# Van 't Hoff law of the hydride plateau

## Statement

A metal M saturated with dissolved hydrogen, of composition $\mathrm{MH}_a$, coexists at temperature $T$ with its hydride $\mathrm{MH}_b$, where $b>a$. The hydrogen pressure $p_\mathrm{eq}$ over the two solids does not depend on their relative amounts, and it obeys

$$\ln\frac{p_\mathrm{eq}}{p^\circ}=\frac{\Delta H}{RT}-\frac{\Delta S}{R}. \tag{1}$$

If $\Delta H$ is negative and constant over the temperature range considered, $\Delta S$ is constant too. The hydride held under hydrogen at pressure $p$ then decomposes into hydrogen gas and a metallic solution of hydrogen in M above the temperature

$$T_\mathrm{d}=\frac{\Delta H}{\Delta S+R\ln(p/p^\circ)},\qquad \Delta S+R\ln\frac{p}{p^\circ}<0. \tag{2}$$

**Conventions.** $\Delta H$ and $\Delta S$ belong to the formation of hydride from saturated metal, per mole of $\mathrm{H_2}$ taken up:

$$\frac{2}{b-a}\,\mathrm{MH}_a+\mathrm{H_2}\;\longrightarrow\;\frac{2}{b-a}\,\mathrm{MH}_b. \tag{3}$$

The hydrogen atoms balance, because $2a/(b-a)+2=2b/(b-a)$. The gas is in its standard state, the ideal gas at $p^\circ=$ 100 kPa. The solids have their coexistence compositions $a$ and $b$ at the temperature in question. For the reverse reaction, decomposition, both $\Delta H$ and $\Delta S$ change sign. The symbol $p$ means the partial pressure of $\mathrm{H_2}$ at the surface of the solid.

## Premises

1. Temperature is uniform, and hydrogen passes freely between the gas and both solid phases. The metal stays in the solid.
2. The gas is ideal. The chemical potential per mole of $\mathrm{H_2}$ is
$$\mu_\mathrm{g}=\mu^\circ(T)+RT\ln\frac{p}{p^\circ}. \tag{4}$$
3. The metallic solution $\alpha$ and the hydride $\beta$ have Gibbs energies $g_\alpha(x,T)$ and $g_\beta(x,T)$ per mole of M, where $x$ is the ratio H/M. Their dependence on pressure is neglected, as are interface and strain energies.
4. Both functions are smooth and strictly convex in $x$. At each hydrogen potential considered, each phase has an equilibrium composition inside its range, and the hydride is the richer in hydrogen.
5. For the integrated law and for equation (2), $\Delta H$ is negative and independent of temperature.

## Proof

### Step 1: the conditions of coexistence

Let the solid contain $N$ moles of M, of which $n_\beta$ are in the hydride and $n_\alpha=N-n_\beta$ in the metallic solution. It exchanges hydrogen with a reservoir so large that $\mu_\mathrm{g}$ stays fixed. If $N_\mathrm{H}$ is the total amount of hydrogen atoms in solid and reservoir, the gas contains

$$n_\mathrm{g}=\tfrac12\left(N_\mathrm{H}-n_\alpha x_\alpha-n_\beta x_\beta\right)$$

moles of $\mathrm{H_2}$. The total Gibbs energy is therefore

$$G=n_\alpha g_\alpha(x_\alpha,T)+n_\beta g_\beta(x_\beta,T)+\tfrac12\mu_\mathrm{g}\left(N_\mathrm{H}-n_\alpha x_\alpha-n_\beta x_\beta\right). \tag{5}$$

The variables $x_\alpha$, $x_\beta$ and $n_\beta$ are independent. At equilibrium with both phases present, $G$ is stationary in each of them:

$$\frac{\partial G}{\partial x_\alpha}=n_\alpha\left(\frac{\partial g_\alpha}{\partial x}-\frac{\mu_\mathrm{g}}2\right)=0,\qquad
\frac{\partial G}{\partial x_\beta}=n_\beta\left(\frac{\partial g_\beta}{\partial x}-\frac{\mu_\mathrm{g}}2\right)=0,$$

$$\frac{\partial G}{\partial n_\beta}=g_\beta-g_\alpha-\frac{\mu_\mathrm{g}}2(x_\beta-x_\alpha)=0.$$

Call the solutions $x_\alpha=a$ and $x_\beta=b$. The three conditions combine into

$$\left.\frac{\partial g_\alpha}{\partial x}\right|_a=\left.\frac{\partial g_\beta}{\partial x}\right|_b=\frac{g_\beta(b,T)-g_\alpha(a,T)}{b-a}=\frac{\mu_\mathrm{g}}2. \tag{6}$$

Geometrically, one straight line of slope $\mu_\mathrm{g}/2$ touches both Gibbs energy curves. The amounts $n_\alpha$ and $n_\beta$ have dropped out. As hydrogen is added at fixed temperature, $n_\beta$ grows while $a$, $b$ and $\mu_\mathrm{g}$ keep their values. By equation (4) the pressure then keeps its value as well, which is the plateau.

### Step 2: the plateau pressure

Insert equation (4) into the last equality of (6) and multiply by 2:

$$\mu^\circ(T)+RT\ln\frac{p_\mathrm{eq}}{p^\circ}=\frac{2\,[g_\beta(b,T)-g_\alpha(a,T)]}{b-a}.$$

The standard Gibbs energy of reaction (3) is, by its stoichiometry,

$$\Delta G=\frac{2\,[g_\beta(b,T)-g_\alpha(a,T)]}{b-a}-\mu^\circ(T). \tag{7}$$

Hence

$$RT\ln\frac{p_\mathrm{eq}}{p^\circ}=\Delta G. \tag{8}$$

The sign is positive because hydrogen is a reactant in (3): the equilibrium constant is $K=p^\circ/p_\mathrm{eq}$, and $\Delta G=-RT\ln K$.

Each Gibbs energy in (7) is an enthalpy minus $T$ times an entropy. The same combination of enthalpies defines $\Delta H$, and that of entropies defines $\Delta S$, so that $\Delta G=\Delta H-T\Delta S$. Division of (8) by $RT$ gives equation (1). At this point $\Delta H$ and $\Delta S$ may still depend on temperature.

### Step 3: the slope when the compositions drift

The coexistence compositions $a(T)$ and $b(T)$ can change with temperature. Their drift might seem to add terms to the slope of the plateau line, but these terms cancel. Write $m=\mu_\mathrm{g}/2$ for the common slope in (6), and differentiate the first term of (7):

$$\frac{d}{dT}\,\frac{2(g_\beta-g_\alpha)}{b-a}
=\frac{2}{b-a}\left[\frac{\partial g_\beta}{\partial T}-\frac{\partial g_\alpha}{\partial T}+m\frac{db}{dT}-m\frac{da}{dT}\right]
-\frac{2(g_\beta-g_\alpha)}{(b-a)^2}\left(\frac{db}{dT}-\frac{da}{dT}\right).$$

By (6), $g_\beta-g_\alpha=m(b-a)$. The last term equals

$$-\frac{2m}{b-a}\left(\frac{db}{dT}-\frac{da}{dT}\right)$$

and cancels the two drift terms in the bracket. The derivatives that remain are taken at fixed composition. They are $\partial g_\beta/\partial T=-s_\beta$ and $\partial g_\alpha/\partial T=-s_\alpha$, with $s$ the entropy per mole of M. For the gas, $d\mu^\circ/dT=-s^\circ$, with $s^\circ$ its standard molar entropy. Therefore

$$\frac{d\,\Delta G}{dT}=-\left[\frac{2(s_\beta-s_\alpha)}{b-a}-s^\circ\right]=-\Delta S. \tag{9}$$

From (8) and (9),

$$\frac{d}{dT}\ln\frac{p_\mathrm{eq}}{p^\circ}=\frac1R\frac{d}{dT}\frac{\Delta G}{T}
=-\frac{\Delta S}{RT}-\frac{\Delta G}{RT^2}=-\frac{\Delta H}{RT^2}. \tag{10}$$

Since $d(1/T)=-dT/T^2$, this is equivalent to

$$\frac{d\ln(p_\mathrm{eq}/p^\circ)}{d(1/T)}=\frac{\Delta H}{R}. \tag{11}$$

The local slope of the plateau line thus gives the formation enthalpy at the coexistence compositions of that temperature, even when these compositions vary.

### Step 4: constant enthalpy implies constant entropy

Differentiate $\Delta G=\Delta H-T\Delta S$ along the coexistence line and use (9):

$$\frac{d\,\Delta H}{dT}-\Delta S-T\frac{d\,\Delta S}{dT}=-\Delta S
\quad\Longrightarrow\quad
\frac{d\,\Delta H}{dT}=T\frac{d\,\Delta S}{dT}.$$

If $\Delta H$ is constant, the left side vanishes and $\Delta S$ is constant. Equation (1) is then a straight line in $1/T$, with slope $\Delta H/R$ and intercept $-\Delta S/R$.

### Step 5: which phase is stable away from the plateau

Let $\mu_\mathrm{H}=\mu_\mathrm{g}/2$ be the potential per mole of hydrogen atoms. For each phase $i$ define

$$\omega_i(\mu_\mathrm{H},T)=\min_x\left[g_i(x,T)-\mu_\mathrm{H}x\right].$$

By (5), a solid wholly in phase $i$ has the total Gibbs energy $N\omega_i+\mu_\mathrm{H}N_\mathrm{H}$ once its composition has equilibrated. The last term is the same for both phases, so the phase with the lower $\omega_i$ is stable.

At the minimum the derivative with respect to $x$ vanishes. Hence $\partial\omega_i/\partial\mu_\mathrm{H}=-x_i$, where $x_i$ is the equilibrium composition of phase $i$ at that potential. On the plateau $\mu_\mathrm{H}=\mu_\mathrm{H}^\mathrm{eq}$, and (6) states that $\omega_\alpha=\omega_\beta$. Integration from $\mu_\mathrm{H}$ to $\mu_\mathrm{H}^\mathrm{eq}$ gives

$$\omega_\beta(\mu_\mathrm{H})-\omega_\alpha(\mu_\mathrm{H})=\int_{\mu_\mathrm{H}}^{\mu_\mathrm{H}^\mathrm{eq}}\left(x_\beta-x_\alpha\right)d\mu'. \tag{12}$$

By premise 4 the integrand is positive. Below the plateau pressure the integral is positive and the metallic solution is stable. Above the plateau pressure it is negative and the hydride is stable. Equation (12) also shows that the two potentials $\omega_i$ cross at one value of $\mu_\mathrm{H}$, so each temperature has one plateau pressure.

### Step 6: the decomposition temperature

Fix the hydrogen pressure $p$. The boundary between the two cases of Step 5 lies where $p_\mathrm{eq}(T)=p$. With this condition, equation (1) becomes

$$\Delta S+R\ln\frac{p}{p^\circ}=\frac{\Delta H}{T},$$

and solving for $T$ gives equation (2). Because $\Delta H<0$, a positive temperature requires a negative denominator, which is the condition stated there.

Equation (10) with $\Delta H<0$ shows that $p_\mathrm{eq}$ rises with temperature. For $T>T_\mathrm{d}$ it exceeds $p$, and Step 5 makes the metallic solution stable: the hydride decomposes. For $T<T_\mathrm{d}$ the hydride is stable. This completes the proof. ∎

## Consequences for heating in vacuum

**Dependence on the residual hydrogen.** Equation (2) applied at two pressures $p_1$ and $p_2$ gives

$$\frac1{T_\mathrm{d}(p_2)}-\frac1{T_\mathrm{d}(p_1)}=\frac{R}{\Delta H}\ln\frac{p_2}{p_1},\qquad
\frac{dT_\mathrm{d}}{d\ln p}=-\frac{RT_\mathrm{d}^2}{\Delta H}>0. \tag{13}$$

Better pumping of hydrogen lowers the decomposition temperature. As $p\to0$ the denominator of (2) tends to $-\infty$ and $T_\mathrm{d}\to0$. Within the premises, a decomposition temperature "in vacuum" is therefore defined once the hydrogen partial pressure is stated.

**Driving force.** Let hydride of composition $b$ turn into metal of composition $a$ at temperature $T$, releasing hydrogen into gas at pressure $p$. Per mole of $\mathrm{H_2}$ released, the Gibbs energy changes by

$$\Delta G_\mathrm{rel}=-\Delta G+RT\ln\frac{p}{p^\circ}=-RT\ln\frac{p_\mathrm{eq}(T)}{p}.$$

Insert $\Delta G=\Delta H-T\Delta S$ and replace $\Delta S+R\ln(p/p^\circ)$ by $\Delta H/T_\mathrm{d}$:

$$\Delta G_\mathrm{rel}=-\Delta H\left(1-\frac{T}{T_\mathrm{d}}\right). \tag{14}$$

This is negative above $T_\mathrm{d}$, in agreement with Step 6.

**Evacuated vessel without pumping.** Let $N$ moles of M, all present as $\mathrm{MH}_b$, be heated to $T$ in a sealed vessel with free gas volume $V$ that contains no hydrogen at first. If a fraction $f$ of the metal atoms passes into $\mathrm{MH}_a$, the solid releases $Nf(b-a)/2$ moles of $\mathrm{H_2}$. Release stops at the plateau pressure, where the gas holds $p_\mathrm{eq}V/(RT)$ moles. Equating the two amounts gives

$$f=\frac{2\,p_\mathrm{eq}V}{N(b-a)RT}. \tag{15}$$

Both phases remain if this value is less than 1. If it exceeds 1, the hydride is used up before the gas reaches the plateau pressure. In a pumped chamber that holds $p$ below $p_\mathrm{eq}$, the gas does not reach the plateau pressure, and equilibrium requires complete conversion to the metallic solution.

## Numerical illustration: a model of yttrium dihydride in vacuum

A model dihydride represents yttrium dihydride heated in a pumped chamber. Its formation enthalpy and entropy per mole of $\mathrm{H_2}$ are assumed to be $\Delta H=$ −220 kJ/mol and $\Delta S=$ −140 J/(mol K), both constant. The temperatures below are those of the model, not measured properties of yttrium dihydride. The pump holds the hydrogen partial pressure at $p=$ 10⁻⁴ Pa.

The pressure term in equation (2) is

$$R\ln\frac{p}{p^\circ}=−172.3\ \mathrm{J/(mol\,K)},$$

and the denominator is −312.3 J/(mol K). The decomposition temperature follows as

$$T_\mathrm{d}=\frac{\Delta H}{\Delta S+R\ln(p/p^\circ)}=704\ \mathrm{K}.$$

Under hydrogen at the standard pressure the logarithm vanishes, and the same model gives $\Delta H/\Delta S=$ 1570 K. The vacuum lowers the decomposition temperature by 867 K. If the residual hydrogen pressure is ten times higher than $p$, equation (2) gives 750 K.

Now heat the model hydride to 50 K above $T_\mathrm{d}$, that is to 754 K, with the pump still holding $p$. Equation (1) gives a plateau pressure of 0.00121 Pa, which is 12.1 times the pressure in the chamber. By equation (14), the release of hydrogen changes the Gibbs energy by −15.6 kJ per mole of $\mathrm{H_2}$. The negative sign confirms that the model hydride decomposes under these conditions.

Step 6 is illustrated by the plateau pressure of the model plotted against temperature, with $\Delta H=$ −220 kJ/mol and $\Delta S=$ −140 J/(mol K) held fixed. The curve crosses the chamber pressure of 10⁻⁴ Pa at $T_\mathrm{d}$; above the curve the hydride is stable, below it the metallic solution. The point for the hydride heated to 754 K lies below the curve, where the hydride decomposes.

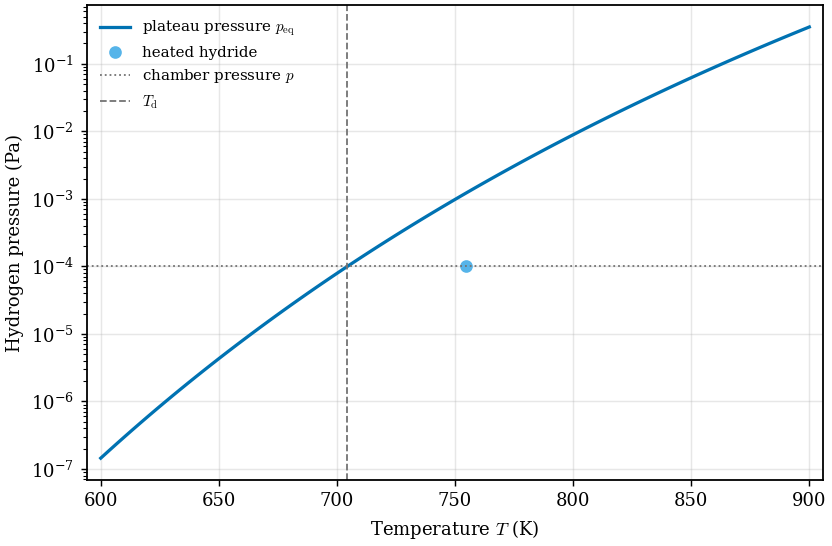

